# Phase-error amplification in voltage–current power sensing

## The claim and the conventions

**Student:** Suppose a sensor on the 2 MHz wafer bias of a fluorocarbon reactor reports the voltage and current amplitudes correctly but misjudges the phase between them by 1 degree. That is 0.28 percent of a cycle. How could such a slip spoil the power?

**Lecturer:** The effect depends on the load. For an impedance $Z=R+jX$ with $R>0$, define $Q=|X|/R$. I claim that a phase error $\delta$, measured in radians, changes the inferred power by

$$\left|\frac{\Delta P}{P}\right|=Q\,|\delta| \tag{1}$$

to first order in $\delta$. We will derive this once from complex amplitudes and once from the circuit equation in the time domain.

**Student:** Signs will matter on the way. Which voltage, which current and which phase do you mean?

**Lecturer:** The voltage $v(t)$ is that of the feed conductor relative to ground at the position of the sensor, and $i(t)$ is the current flowing past that position towards the load. Both are periodic with period $2\pi/\omega$. Angle brackets denote the average over one period, and the true power is $P=\langle vi\rangle$. Amplitudes are peak values. The time factor is $e^{j\omega t}$ with $j^2=-1$, so a capacitive load has $X<0$.

The phase $\varphi$ is the angle by which the voltage leads the current. The sensor reports $\varphi+\delta$ in its place and arrives at a power $P_m$, with the error $\Delta P=P_m-P$. To keep track of signs I use the ratio $\kappa=X/R$, whose magnitude is $Q$.

**Student:** And what stands for the plasma?

**Lecturer:** A model load, with a resistor for the dissipation in series with a capacitor for the sheath. I assume a resistance $R$ of 10 Ω, a capacitance $C$ of 400 pF and a sinusoidal current with an amplitude $I_0$ of 10 A. The numerical results below belong to this model. Its reactance $X=-1/(\omega C)$ is −199 Ω, so $Q$ is 19.9 and the voltage amplitude $V_0=I_0|Z|$ is 1.99 kV.

## First route: rotating the complex power

**Lecturer:** Take both signals to be sinusoidal, with complex amplitudes $\hat V$ and $\hat I$ related by $\hat V=Z\hat I$. Write each real signal as half the sum of a complex exponential and its conjugate, and multiply the two:

$$vi=\tfrac12\,\mathrm{Re}\big(\hat V\hat I^*\big)+\tfrac12\,\mathrm{Re}\big(\hat V\hat I\,e^{2j\omega t}\big).$$

The second term averages to zero over a period. The power is therefore the real part of the complex power

$$S=\tfrac12\hat V\hat I^*=\tfrac12 I_0^2\,(R+jX)=P+jN. \tag{2}$$

The imaginary part $N$ is the reactive power, and (2) gives $N=\kappa P$. The magnitude of $S$ is the apparent power, $|S|=\tfrac12V_0I_0=P\sqrt{1+Q^2}$. Its argument is $\varphi$, so $P=\tfrac12V_0I_0\cos\varphi$. In the model $P$ is 500 W, the apparent power is 9.96 kVA, and $\varphi$ is -87.12 degrees.

**Student:** The sensor has two channels, and each can shift the phase of its signal. Why do you allow for a single error?

**Lecturer:** Let the voltage channel multiply $\hat V$ by $e^{j\theta_V}$ and the current channel multiply $\hat I$ by $e^{j\theta_I}$. The current enters (2) through its conjugate, so the reported complex power is

$$S_m=S\,e^{j(\theta_V-\theta_I)}=S\,e^{j\delta}.$$

A shift common to both channels cancels, and the difference $\delta=\theta_V-\theta_I$ rotates $S$ in the complex plane without changing its length. The real part of the rotated quantity is

$$P_m=P\cos\delta-N\sin\delta.$$

Dividing by $P$ and using $N=\kappa P$, we find

$$\frac{P_m}{P}=\cos\delta-\kappa\sin\delta. \tag{3}$$

No expansion in $\delta$ has been made so far. Keeping the linear term gives

$$\frac{\Delta P}{P}=-\kappa\,\delta+O(\delta^2), \tag{4}$$

and the magnitude of that term is (1). The rotation mixes a fraction $\sin\delta$ of the reactive power into the real power, and the reactive power is $Q$ times as large in magnitude as the real power.

**Student:** I distrust that expansion. If $Q$ is large, $Q\delta$ need not be small even when $\delta$ is. Should there not be terms in $(Q\delta)^2$ that you have thrown away?

**Lecturer:** Equation (3) is linear in $\kappa$, so no such terms arise. Subtracting the first-order term from the full error leaves $(\cos\delta-1)-\kappa(\sin\delta-\delta)$. Taylor's theorem gives $|\cos\delta-1|\le\delta^2/2$ and $|\sin\delta-\delta|\le|\delta|^3/6$, and hence

$$\left|\frac{\Delta P}{P}+\kappa\delta\right|\le\frac{\delta^2}{2}+\frac{Q|\delta|^3}{6}. \tag{5}$$

Relative to $Q|\delta|$, this bound is $|\delta|/(2Q)+\delta^2/6$. The conditions for (1) are therefore $|\delta|\ll1$ and $|\delta|\ll Q$, and a large $Q$ makes the second easier to meet.

For your error of 1 degree, which is 0.0175 rad, equation (1) predicts a change of 34.72 percent. Equation (3) gives a reading too high by 34.71 percent when $\delta$ is positive and too low by 34.74 percent when $\delta$ is negative. The sensor then reports 674 W or 326 W for a true power of 500 W.

**Student:** A cosine has a slope of at most one in magnitude. How can it amplify anything?

**Lecturer:** Your bound on the slope applies to the error in watts:

$$|\Delta P|=|S|\,\big|\cos(\varphi+\delta)-\cos\varphi\big|\le|S|\,|\delta|.$$

That error is at most a fraction $|\delta|$ of the apparent power. The amplification appears when we divide by the real power, which is smaller than $|S|$ by the factor $\sqrt{1+Q^2}$. As $Q$ grows, $\varphi$ approaches $\pm\pi/2$, where the cosine tends to zero while the magnitude of its slope tends to one.

For a capacitive load, $\kappa=-Q$, and (3) vanishes at $\delta=-\arctan(1/Q)$. In the model an error of −2.88 degrees makes the reading zero, and a slightly more negative error makes the load appear to deliver power.

**Student:** Then I would avoid the cosine. I would extract the resistance from the measured impedance and compute $\tfrac12I_0^2R$.

**Lecturer:** The measured impedance is $Z_m=Ze^{j\delta}$, which has undergone the same rotation:

$$R_m=R\cos\delta-X\sin\delta,\qquad X_m=X\cos\delta+R\sin\delta.$$

The ratio $R_m/R$ is the right side of (3), so your method returns the same wrong power. The reactance has a first-order relative error of magnitude $|\delta|/Q$. In the model, the positive phase error that raises the power reading by 34.7 percent changes $X_m$ by 0.10 percent in magnitude, according to the full expression. A check that finds the reactance correct to one percent would therefore pass this sensor.

## Second route: a timing error in the circuit equation

**Student:** All of that rests on complex amplitudes and a fixed impedance. Suppose the sheath width changes during the cycle, so that its capacitance changes too. Can you get the result without assuming an impedance at the start?

**Lecturer:** Yes, by working with the real waveforms. Let the load be a constant resistance $R>0$, a constant inductance $L\ge0$ and a charge-storing element, all in series. That element holds a charge $q$, with $i=\dot q$, where a dot denotes a time derivative. Its voltage $U(q)$ is a single-valued, continuously differentiable function of the charge, and I write $K=dU/dq$ for its differential elastance. A linear capacitor is the special case $K=1/C$. Kirchhoff's voltage law reads

$$v=Ri+L\frac{di}{dt}+U(q). \tag{6}$$

I take $q(t)$ to be periodic and not constant, with three continuous derivatives, and leave its shape open. The tool for this route is that the time derivative of a periodic function averages to zero.

Multiply (6) by $i$:

$$vi=Ri^2+\frac{d}{dt}\left[\tfrac12Li^2+\int^{q}U(q')\,dq'\right].$$

The bracket is the stored energy. It is periodic, so its derivative drops out of the average, and

$$P=R\,\langle i^2\rangle. \tag{7}$$

**Student:** A waveform of open shape has no single phase. What does a phase error mean here?

**Lecturer:** I replace it with a timing error. The sensor multiplies samples of voltage and current and averages the products, but each voltage sample is taken a time $\tau$ later than the current sample with which it is paired. It reports

$$P_m(\tau)=\langle v(t+\tau)\,i(t)\rangle=\langle v(t)\,i(t-\tau)\rangle. \tag{8}$$

The two forms agree because shifting the origin of time leaves a period average unchanged. The second form shows that an extra delay $\tau$ in the current channel has the same effect. At $\tau=0$ the reading is correct, and the first form gives the slope there as $P_m'(0)=\langle\dot v\,i\rangle$.

Now differentiate (6), using the chain rule on $U$:

$$\dot v=R\frac{di}{dt}+L\frac{d^2i}{dt^2}+Ki.$$

Multiply by $i$ and average term by term. The resistive term is the derivative of $\tfrac12Ri^2$ and contributes zero. For the inductive term use

$$i\,\frac{d^2i}{dt^2}=\frac{d}{dt}\left(i\,\frac{di}{dt}\right)-\left(\frac{di}{dt}\right)^2,$$

whose first part also averages to zero. What remains is

$$P_m'(0)=\langle Ki^2\rangle-L\left\langle\left(\frac{di}{dt}\right)^2\right\rangle. \tag{9}$$

Dividing by (7) gives, to first order in $\tau$,

$$\frac{\Delta P}{P}=\tau\,\frac{\langle Ki^2\rangle-L\langle(di/dt)^2\rangle}{R\,\langle i^2\rangle}. \tag{10}$$

For a given current, the resistor sets the power and the energy-storing elements set the sensitivity to timing.

**Student:** You have dropped higher orders again, and this time you have no trigonometric formula to bound them.

**Lecturer:** Write the slope at any $\tau$ as $\langle\dot v(t)\,i(t-\tau)\rangle$ and differentiate once more. The second derivative is minus the average of $\dot v$ times the shifted $di/dt$. The Cauchy–Schwarz inequality bounds that average by the product of the two root-mean-square values, and Taylor's theorem then gives

$$\big|\Delta P-\tau P_m'(0)\big|\le\frac{\tau^2}{2}\sqrt{\langle\dot v^2\rangle\,\langle(di/dt)^2\rangle}.$$

This bound holds for each waveform that meets our premises.

**Student:** Equation (10) contains neither $Q$ nor $\delta$. Where do they come from?

**Lecturer:** Specialise to a linear capacitor and the current $i=I_0\sin\omega t$. Then $\langle i^2\rangle=I_0^2/2$ and $\langle(di/dt)^2\rangle=\omega^2I_0^2/2$, so (10) becomes

$$\frac{\Delta P}{P}=\frac{\tau}{R}\left(\frac1C-\omega^2L\right)=-\omega\tau\,\frac{\omega L-1/(\omega C)}{R}. \tag{11}$$

To identify the factors, integrate the current to get $q=\bar q-(I_0/\omega)\cos\omega t$, where $\bar q$ is the mean charge, and insert this into (6):

$$v=\frac{\bar q}{C}+I_0\big(R\sin\omega t+X\cos\omega t\big),\qquad X=\omega L-\frac{1}{\omega C}.$$

The coefficient $X$ is the voltage per unit current that leads the current by a quarter period, which is the reactance. Replacing $t$ with $t+\tau$ advances the phase of the voltage by $\delta=\omega\tau$. Equation (11) therefore reads $\Delta P/P=-(X/R)\,\delta$, and we have reached (1) without using the first route. The constant voltage $\bar q/C$, which represents a steady bias on the wafer, adds nothing to (8) because $\langle i\rangle=0$.

**Student:** That matches the linear term. Does this route also reproduce the result for a finite error?

**Lecturer:** A sinusoidal current satisfies $d^2i/dt^2=-\omega^2i$. Differentiating the second form of (8) twice with respect to $\tau$ then gives $P_m''=-\omega^2P_m$. The solution with the initial value $P$ and the initial slope (9) is

$$P_m(\tau)=P\cos\omega\tau+\frac{P_m'(0)}{\omega}\sin\omega\tau. \tag{12}$$

From (11), $P_m'(0)/\omega=-\kappa P$, so (12) coincides with (3).

This route also expresses $Q$ through energies. The mean energy in the inductor is $W_L=LI_0^2/4$. The mean energy associated with the oscillating part of the capacitor's charge is $W_C=I_0^2/(4\omega^2C)$. In these terms,

$$\Delta P=2\omega\,(W_C-W_L)\,\delta,\qquad Q=\frac{2\,|W_C-W_L|}{P/\omega},$$

where the first relation holds to first order. Thus $Q$ is twice the imbalance of the stored energies divided by the energy dissipated per radian of the cycle. In the model $W_L=0$, $W_C$ is 0.396 mJ and $P/\omega$ is 0.0398 mJ.

**Student:** You made the capacitor linear just before the answer appeared. My objection about the moving sheath still stands.

**Lecturer:** Then take a planar electrode of area $A$ facing a layer of width $s(t)$ that holds immobile ions of uniform charge density $\rho$ and no electrons. Let the field vanish at the plasma edge of the layer, and let no conduction current cross it. With $\varepsilon_0$ the vacuum permittivity, Gauss's law gives the charge on the electrode and its potential relative to the plasma:

$$q=-\rho As,\qquad U=-\frac{\rho s^2}{2\varepsilon_0}.$$

The elastance is $K=(dU/ds)/(dq/ds)=s/(\varepsilon_0A)$. For $i=I_0\sin\omega t$ the width is $s=\bar s+s_1\cos\omega t$, with $s_1=I_0/(\rho A\omega)$, and I require a mean width $\bar s\ge s_1$ so that $s$ is never negative. Since $\langle\cos\omega t\,\sin^2\omega t\rangle=0$,

$$\langle Ki^2\rangle=\frac{\bar s}{\varepsilon_0A}\,\frac{I_0^2}{2}.$$

That is the value for a linear capacitor with $C=\varepsilon_0A/\bar s$. The part of $U$ at the driving frequency is $-(\rho\bar ss_1/\varepsilon_0)\cos\omega t=-(I_0/\omega C)\cos\omega t$, so the same $C$ fixes the reactance at that frequency. The voltage also has a second harmonic, but this averages to zero against a sinusoidal current for any $\tau$. Equations (1) and (12) therefore hold for this moving sheath, with $Q$ taken at the driving frequency.

## The phase accuracy that follows

**Student:** Suppose I allow a relative power error $\eta$, with $0<\eta<1$. Equation (1) tells me to keep $|\delta|$ below $\eta/Q$. For a resistive load that would permit any phase error at all, which contradicts (3).

**Lecturer:** At $Q=0$ the condition $|\delta|\ll Q$ is violated, so let us take the tolerance from (3) itself. Suppose $|\delta|\le a\le\pi/2$, with the sign of $\delta$ unknown. The error is $-(1-\cos\delta)-\kappa\sin\delta$, and its magnitude is greatest when $|\delta|=a$ and the two terms have the same sign. The worst case is therefore $1-\cos a+Q\sin a$, which increases with $a$. Set it equal to $\eta$ and use

$$\cos a-Q\sin a=\sqrt{1+Q^2}\,\cos(a+\arctan Q).$$

The largest admissible phase error is then

$$\delta_{\max}=\arccos\frac{1-\eta}{\sqrt{1+Q^2}}-\arctan Q. \tag{13}$$

For your resistive load this is $\arccos(1-\eta)$, which is finite. For fixed $Q>0$, expansion in $\eta$ gives

$$\delta_{\max}=\frac{\eta}{Q}-\frac{\eta^2}{2Q^3}+O(\eta^3). \tag{14}$$

The second term is a fraction $\eta/(2Q^2)$ of the first. A highly reactive load therefore needs a phase accuracy, in radians, of about the allowed power error divided by $Q$.

How reactive must the load be before $\eta/Q$ is a safe guide? The plot compares it with $\delta_{\max}$ from (13) as a function of $Q$, for a fixed allowed power error of 5 percent. The curves merge once $Q$ is well above $\sqrt{\eta/2}$, which is 0.16, as it is for the model load, while at smaller $Q$ the first-order rule grows without bound and the true tolerance levels off at 18.2 degrees.

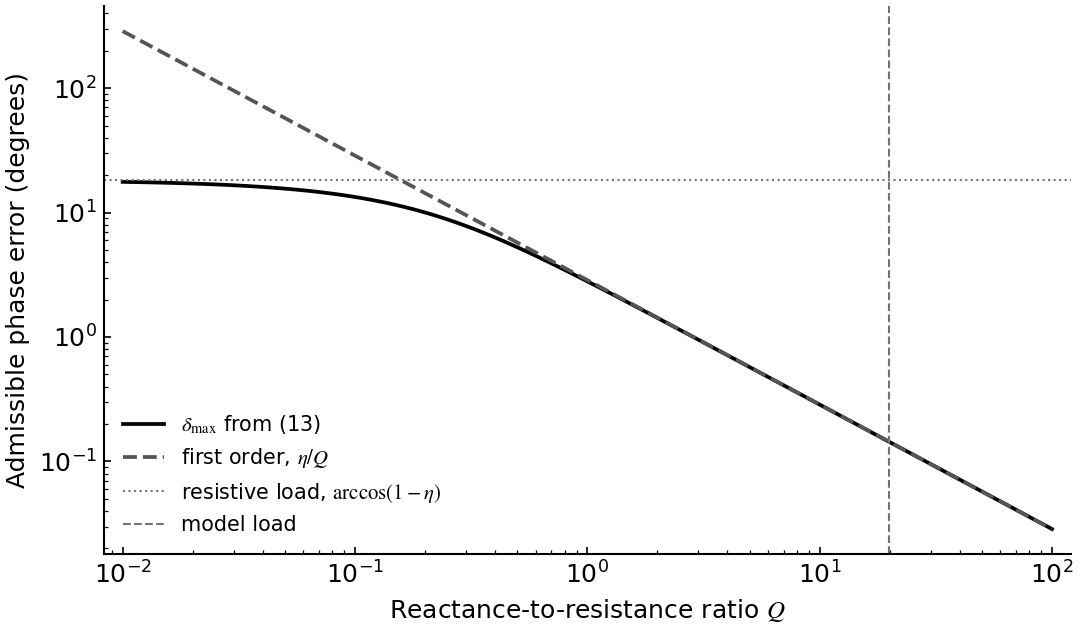

For an allowed error of 5 percent on the model load, $\eta/Q$ corresponds to 0.14400 degrees, and (13) gives 0.14399 degrees. Equation (11) with $L=0$ turns the first-order tolerance into $|\tau|\le\eta RC$. The two channels must then be aligned in time to within 200 ps, in a period of 500 ns.

**Student:** You have spent the whole allowance on phase. Would errors in the amplitudes not be amplified as well?

**Lecturer:** Let the two channels have gains $1+g_V$ and $1+g_I$. They multiply the right side of (3) by $(1+g_V)(1+g_I)$, so to first order in all three errors

$$\frac{\Delta P}{P}=g_V+g_I-\kappa\delta.$$

The gain errors enter with the coefficient one, whatever the load. If all the signs are unknown, the first-order requirement becomes $|g_V|+|g_I|+Q|\delta|\le\eta$.

**Student:** Then I would remove $\delta$ by connecting a capacitor and adjusting the sensor until it reads a phase of $-\pi/2$.

**Lecturer:** Let that reference capacitor have its own ratio $Q_r$ of reactance magnitude to resistance. Its true phase is $-\pi/2+\arctan(1/Q_r)$, so your adjustment leaves $\delta=-\arctan(1/Q_r)$. For large $Q_r$, equation (4) then makes the reading on the capacitive load too low by a fraction of about $Q/Q_r$. To treat the reference as lossless you need $Q_r\ge\cot\delta_{\max}$, which is 398 for our model and tolerance.

## What each route assumes

**Student:** The two routes end in the same formula. Do they rest on different premises, or have you made the same assumptions twice?

**Lecturer:** They differ in what they require of the load and of the sensor. The first route treats the load as a pair of terminals and assumes nothing about its interior. It needs a periodic state in which the voltage and the current have only one frequency in common, and it uses $Z$ as the ratio of the voltage and current amplitudes at that frequency, with a positive real part. It assumes that each channel responds linearly to its own signal, with no pickup from the other. The cause of the phase error is left open, provided that the error stays constant during the average.

The second route assumes a definite interior: the series circuit (6), with constant $R$ and $L$ and a storage element that returns its energy over each cycle. It assumes that the sensor reproduces both waveforms without distortion and displaces one against the other by a single time $\tau$. In exchange, (10) allows any smooth periodic current and a nonlinear storage element. The sinusoidal current entered afterwards, when we converted $\tau$ into a phase and the ratio of averages into $X/R$.

**Student:** Then give me a case in which that difference changes the answer.

**Lecturer:** Drive the linear resistor and capacitor, with $L=0$, by a current containing harmonics $k\omega$ with amplitudes $I_k$, where $k=1,2,\dots$ In (10) the factor $\langle i^2\rangle$ cancels, leaving

$$\frac{\Delta P}{P}=\frac{\tau}{RC} \tag{15}$$

for any such waveform. The first route has to be applied to each harmonic separately. Products of different harmonics average to zero, so the powers add, and to first order

$$\Delta P=-\sum_kN_k\delta_k,\qquad N_k=-\frac{I_k^2}{2k\omega C}.$$

Here $N_k$ and $\delta_k$ are the reactive power and the phase error at the $k$th harmonic. A pure time shift has $\delta_k=k\omega\tau$. The factors of $k$ cancel, the sum becomes $\tau\langle i^2\rangle/C$, and we recover (15), which equals $Q\delta_1$ with $Q$ taken at the fundamental.

Now let the sensor have the error $\delta_1$ at the fundamental and no error at the higher harmonics. That is no pure time shift, so a premise of the second route is lost. The harmonic sum still applies and gives

$$\frac{\Delta P}{P}=Q\,\delta_1\,\frac{I_1^2}{\sum_kI_k^2}.$$

The two sensors have the same phase error at the fundamental and different errors in power. With harmonics in both signals, $Q$ and $\delta_1$ therefore do not suffice to determine the error.

**Student:** Both routes also put the sensor directly at the load. What if the feed has capacitance to ground between the sensor and the wafer?

**Lecturer:** Both use the voltage and current at the sensor, so $Q$ belongs to everything downstream of it. Put a lossless capacitance $C_p$ in parallel with the model load, whose impedance is $Z=R(1-jQ)$. The admittance $Y$ at the sensor satisfies

$$RY=\frac{1+jQ}{1+Q^2}+j\omega C_pR.$$

The magnitude of the ratio of imaginary to real part is the same for an admittance as for its reciprocal. The sensor therefore sees the ratio

$$Q_s=Q+\omega C_pR\,(1+Q^2).$$

The first route applies with $Q_s$ in place of $Q$, since it made no assumption about the interior. With an assumed $C_p$ of 200 pF, $Q_s$ is 29.9, and the first-order phase tolerance tightens to 0.0959 degrees, although the added capacitor dissipates nothing.

**Student:** By the same argument I could reduce the sensitivity, by cancelling the reactance downstream of the sensor.

**Lecturer:** You can. Return to the model without $C_p$ and insert a series inductor with $\omega L=1/(\omega C)$. In the first route $N$ vanishes, and in the second $W_L=W_C$, so both give a zero first-order error. Equation (3) leaves $\cos\delta-1$, and your error of 1 degree lowers the reading by 0.015 percent. If the inductor has a series resistance $r$, however, the sensor measures $\tfrac12I_0^2(R+r)$, of which the plasma load receives the fraction $R/(R+r)$. To obtain the plasma power from a sensor ahead of the inductor you must subtract the loss $\tfrac12I_0^2r$. To obtain it from a sensor between the inductor and the load you must hold the phase error to about $\eta/Q$.